Dear colleague,

In an unguided lamellar film, the spacing between neighbouring lines and the position of a line on the wafer fluctuate by different laws. The spacing keeps a finite variance, while the position has a variance that grows in proportion to the length over which the line is left free. The seven problems below derive both statements and end with numbers for a model of your vapour-softened PS-b-P2VP film.

**Conventions.** The film is treated as a two-dimensional smectic. The lines run along $x$ and are stacked along $y$, and $u(x,y)$ is the displacement of a line along $y$ from its ideal position. The elastic energy is

$$F=\frac12\int dx\,dy\,\left[B_h\left(\partial_y u\right)^2+K_h\left(\partial_x^2u\right)^2\right].$$

Both moduli are integrated over the film thickness, so $B_h$ is an energy per area and $K_h$ an energy. Two combinations recur:

$$G=\sqrt{B_hK_h},\qquad \lambda=\sqrt{K_h/B_h}.$$

$G$ is an energy per length and $\lambda$ a length. The premises throughout are harmonic elasticity, thermal equilibrium at temperature $T$, and a film without dislocations.

## Problem 1: How large is one wave?

Take a periodic film of area $A$ and write $u(\mathbf r)=\sum_{\mathbf q}u_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Find the mean square amplitude of a mode with $\mathbf q\neq0$.

**Solution.** Since $u$ is real, $u_{-\mathbf q}=u_{\mathbf q}^*$. Each $y$ derivative brings a factor $iq_y$ and each $x$ derivative a factor $iq_x$. Integration over the area leaves products of $\mathbf q$ with $-\mathbf q$, so

$$F=\frac A2\sum_{\mathbf q}\left(B_hq_y^2+K_hq_x^4\right)|u_{\mathbf q}|^2.$$

The modes $\mathbf q$ and $-\mathbf q$ appear as a pair. With $u_{\mathbf q}=a+ib$, the pair has the energy

$$A\left(B_hq_y^2+K_hq_x^4\right)(a^2+b^2).$$

These are two independent quadratic terms, and equipartition gives each a mean energy $k_BT/2$. Adding $\langle a^2\rangle$ and $\langle b^2\rangle$ yields

$$\langle|u_{\mathbf q}|^2\rangle=\frac{k_BT}{A\left(B_hq_y^2+K_hq_x^4\right)}.$$

A wave along the lines costs an energy proportional to $q_x^4$, because a uniform tilt of the whole stack is free in this energy and curvature is what costs. This soft direction is the source of the wander.

## Problem 2: What does a single line show?

Suppose you trace one line and compute its power spectrum along $x$. Find this spectrum for a stack that is unbounded across the lines.

**Solution.** For a large film, the sum over modes divided by $A$ becomes an integral over $d^2q/(2\pi)^2$. A trace at fixed $y$ collects all values of $q_y$, so its spectral density $S$, normalised by $\langle u^2\rangle=\int S\,dq_x/2\pi$, is

$$S(q_x)=\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,\frac{k_BT}{B_hq_y^2+K_hq_x^4}.$$

The standard integral $\int_{-\infty}^{\infty}dq/(\alpha q^2+\beta)=\pi/\sqrt{\alpha\beta}$, for positive $\alpha$ and $\beta$, gives

$$S(q_x)=\frac{k_BT}{2G\,q_x^2}.$$

The bending energy alone contains $q_x^4$, but the traced line has a spectrum in $q_x^{-2}$. The neighbours have changed the exponent, and both moduli enter through their geometric mean.

## Problem 3: How does the wander grow with length?

Keep the waves with $|q_x|\geq2\pi/L$, that is, wavelengths along the lines up to $L$. Find their contribution $\sigma_L^2$ to the variance of $u$. Then find what changes if $L$ is instead the period of a periodic line whose mean position has been subtracted.

**Solution.** Positive and negative $q_x$ contribute equally, so

$$\sigma_L^2=2\int_{2\pi/L}^{\infty}\frac{dq_x}{2\pi}\,\frac{k_BT}{2Gq_x^2}=\frac{k_BT}{2\pi G}\,\frac{L}{2\pi}.$$

Hence

$$\boxed{\sigma_L^2=\frac{k_BT\,L}{4\pi^2\sqrt{B_hK_h}}}$$

The root-mean-square wander grows as $\sqrt L$. Different modes are independent, and each adds a non-negative amount to the variance. The full variance in an unguided film without any cutoff is therefore at least $\sigma_L^2$ for every $L$. Since $\sigma_L^2$ exceeds any bound as $L$ grows, absolute placement is lost.

For the periodic line, the allowed values are $q_x=2\pi n/L$ with integer $n$, and subtracting the mean removes $n=0$. The variance becomes

$$\frac2L\sum_{n=1}^{\infty}\frac{k_BT}{2G}\,\frac{L^2}{4\pi^2n^2}=\frac{k_BT\,L}{24\,G},$$

because $\sum_{n\ge1} n^{-2}=\pi^2/6$. The growth law is the same and the prefactor is larger by $\pi^2/6$. When we compare numbers, we must therefore state which meaning of $L$ we use. Below, $\sigma_L$ refers to the sharp cutoff.

## Problem 4: Does it matter that the film consists of separate lines?

The integral over $q_y$ ran to infinity, although lines with period $d$ cannot carry arbitrarily short waves across the stack. Replace $\partial_yu$ by $(u_{n+1}-u_n)/d$ and the $y$ integral by a sum over lines with weight $d$. Bound the resulting change in $\sigma_L^2$.

**Solution.** The finite difference replaces $q_y^2$ by $(4/d^2)\sin^2(q_yd/2)$, with $|q_y|\leq\pi/d$. For positive $\alpha$ and $\beta$,

$$\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{\alpha+\beta\sin^2(\theta/2)}=\frac1{\sqrt{\alpha(\alpha+\beta)}}.$$

Set $\theta=q_yd$, $\alpha=K_hq_x^4$ and $\beta=4B_h/d^2$, and divide by $d$ for the change of variable. The line spectrum becomes

$$S_d(q_x)=\frac{k_BT}{2Gq_x^2}\,\frac1{\sqrt{1+(\lambda d/2)^2q_x^4}}.$$

This contains two regimes, separated by the length

$$L_*=2\pi\sqrt{\lambda d/2}.$$

For wavelengths much longer than $L_*$, the square root tends to 1 and the result of Problem 2 returns. If instead $B_h\to0$ at fixed $q_x$, then $S_d\to k_BT/(K_hd\,q_x^4)$, the spectrum of an isolated line with bending stiffness $K_hd$. Integrating it over $|q_x|\geq 2\pi/L$ would give a variance $k_BTL^3/(24\pi^4K_hd)$. The coupling to the neighbours thus reduces the growth from $L^3$ to $L$.

For the bound, call the variance with separate lines $\sigma_{L,d}^2$. The extra factor in $S_d$ is below 1, so $\sigma_{L,d}^2<\sigma_L^2$. With $t=q_x\sqrt{\lambda d/2}$, the deficit is

$$\sigma_L^2-\sigma_{L,d}^2=\frac{k_BT}{2\pi G}\sqrt{\frac{\lambda d}2}\int_{L_*/L}^{\infty}\frac{dt}{t^2}\left[1-\frac1{\sqrt{1+t^4}}\right].$$

The integrand is positive, so extending the lower limit to zero gives an upper bound. Call the extended integral $C$. Integration by parts, with vanishing boundary terms, followed by the substitution $s=t^4$ gives

$$C=2\int_0^{\infty}\frac{t^2\,dt}{(1+t^4)^{3/2}}=\frac12\,\mathrm B\!\left(\tfrac34,\tfrac34\right),$$

where $\mathrm B$ is Euler's beta function. Numerically, $C=$ 0.847. Dividing by $\sigma_L^2$ gives

$$1-C\,\frac{L_*}{L}<\frac{\sigma_{L,d}^2}{\sigma_L^2}<1.$$

The separate lines subtract at most a fixed amount from the variance. The linear growth with $L$ remains.

## Problem 5: How far does one line drift between two points?

You can measure the position of one line at two places a distance $x$ apart, without knowing where either should have been. Find

$$g(x)=\left\langle[u(x,y)-u(0,y)]^2\right\rangle$$

for the unguided film, with the spectrum of Problem 2.

**Solution.** A mode contributes to the difference with the factor $|e^{iq_xx}-1|^2=2(1-\cos q_xx)$. Thus

$$g(x)=\int_{-\infty}^{\infty}\frac{dq_x}{2\pi}\,2(1-\cos q_xx)\,\frac{k_BT}{2Gq_x^2}.$$

At small $q_x$ the factor $1-\cos q_xx$ vanishes as $q_x^2$, so the integral converges without a cutoff. An antiderivative of $(1-\cos t)/t^2$ is $\mathrm{Si}(t)-(1-\cos t)/t$, where $\mathrm{Si}$ is the sine integral. It rises from 0 at $t=0$ to $\pi/2$ at infinity. Both signs of $q_x$ together give $\pi|x|$, and

$$g(x)=\frac{k_BT\,|x|}{2G}.$$

The mean square drift grows linearly with distance, as in a random walk. Comparison with Problem 3 gives $g(L)=2\pi^2\sigma_L^2$. The two quantities answer different questions. $\sigma_L$ is the wander about the ideal position from waves no longer than $L$. The drift compares two points and also includes longer waves, which tilt the line between them.

## Problem 6: Why does the pitch not reveal the wander?

Now compare two lines at the same $x$, separated by a distance $D$ across the stack. Find

$$H(D)=\left\langle[u(x,y+D)-u(x,y)]^2\right\rangle$$

in the continuum model.

**Solution.** First find how a wave with given $q_x$ is shared between the lines. The Fourier transform of $e^{-w|y|}$ is $2w/(w^2+q_y^2)$ for $w>0$. With $w=\lambda q_x^2$, inversion gives the cross-spectrum of the two lines:

$$\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,\frac{k_BT\,e^{iq_yD}}{B_hq_y^2+K_hq_x^4}=\frac{k_BT}{2Gq_x^2}\,e^{-\lambda q_x^2D}.$$

For long waves the exponential tends to 1, so the two lines move together. The variance of their separation follows as

$$H(D)=\int_{-\infty}^{\infty}\frac{dq_x}{2\pi}\,\frac{k_BT}{Gq_x^2}\left(1-e^{-\lambda q_x^2D}\right).$$

Integration by parts reduces this to a Gaussian integral: for $\gamma>0$, $\int_{-\infty}^{\infty}(1-e^{-\gamma q^2})\,dq/q^2=2\sqrt{\pi\gamma}$. Therefore

$$H(D)=\frac{k_BT}{G}\sqrt{\frac{\lambda D}{\pi}}.$$

No length along the lines appears in this result. The separation of two lines has a finite variance even in a film whose absolute placement variance diverges. A pitch measurement subtracts the long waves that the lines share.

## Problem 7: What does this mean for the vapour-softened film?

Apply the results to a model of a PS-b-P2VP film in solvent vapour at 300 K. Before softening, the assumed moduli are $B_h=$ 0.03 J/m² and $K_h=$ 6 eV. The softening is represented by multiplying both moduli by an assumed factor $s=$ 0.25, and the assumed period in the vapour is $d=$ 30 nm. Find the wander for wavelengths up to 500, 2000 and 8000 nm. Then find the cutoff length that keeps the rms wander at a tolerance of 2 nm.

**Solution.** When both moduli are multiplied by $s$, $G$ becomes $sG$ and $\lambda$ stays the same. The variance rises by $1/s$ and the rms wander by $1/\sqrt s=$ 2. The model has $\lambda=$ 5.66 nm. Its stiffness $G$ is 1.70 × 10⁻¹⁰ J/m before softening and 4.25 × 10⁻¹¹ J/m after it.

| $L$ (nm) | $\sigma_L$ before softening (nm) | $\sigma_L$ softened (nm) | drift $\sqrt{g(L)}$ softened (nm) |
|---|---|---|---|
| 500 | 0.556 | 1.11 | 4.94 |
| 2000 | 1.11 | 2.22 | 9.88 |
| 8000 | 2.22 | 4.45 | 19.8 |

The separation of two lines ten periods apart fluctuates in the softened model by $\sqrt{H(10d)}=$ 1.51 nm. This is less than the drift of a single line over 8000 nm, which is 19.8 nm. A regular pitch therefore does not certify placement.

The position of one line wanders further as longer waves are included, whereas the separation of two lines ten periods apart levels off towards 1.51 nm. The figure shows both rms fluctuations for the softened model at 300 K with $d=$ 30 nm, each calculated in the continuum model from the waves with $|q_x|\geq2\pi/L$ alone. At small $L$ the separation fluctuates more than the position, and at large $L$ the order is reversed.

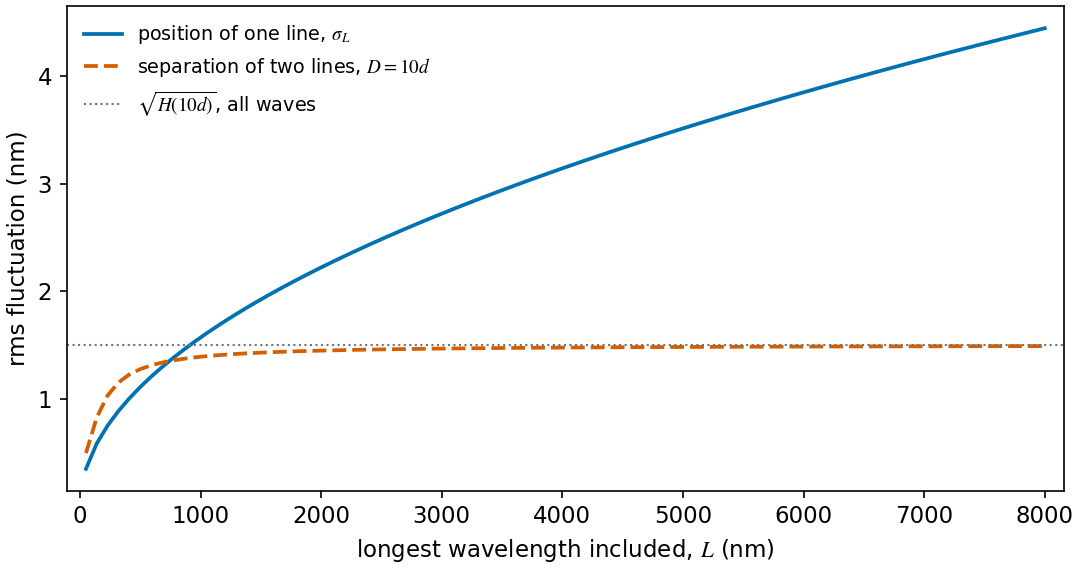

For the tolerance, represent the guides by a simple premise: they remove all waves with $|q_x|<2\pi/L_g$ and leave the others unchanged. Solving the boxed law for the length, with the softened stiffness, gives

$$L_g=\frac{4\pi^2\,sG\,\sigma_{\rm tol}^2}{k_BT}.$$

The result is $L_g=$ 1620 nm. Because $L_g$ is proportional to $s$, the same tolerance before softening would allow 6470 nm. Because it is proportional to $\sigma_{\rm tol}^2$, halving the tolerated wander requires a cutoff length four times shorter.

Problem 4 checks the continuum step. Here $L_*=$ 57.9 nm, so separate lines lower the variance at $L_g$ by at most 3.0 %. Direct integration of the spectrum $S_d$ gives an rms wander of 1.97 nm, which lies within the tolerance.

These lengths belong to the model, since they rest on assumed moduli and an assumed softening factor. To obtain $L_g$ for your film in the vapour, trace one line in the equilibrated vapour state and fit its long-wave spectrum to $k_BT/(2sG\,q_x^2)$. Under the stated premises, that fit yields the product $sG$, which is the one elastic quantity that $L_g$ requires.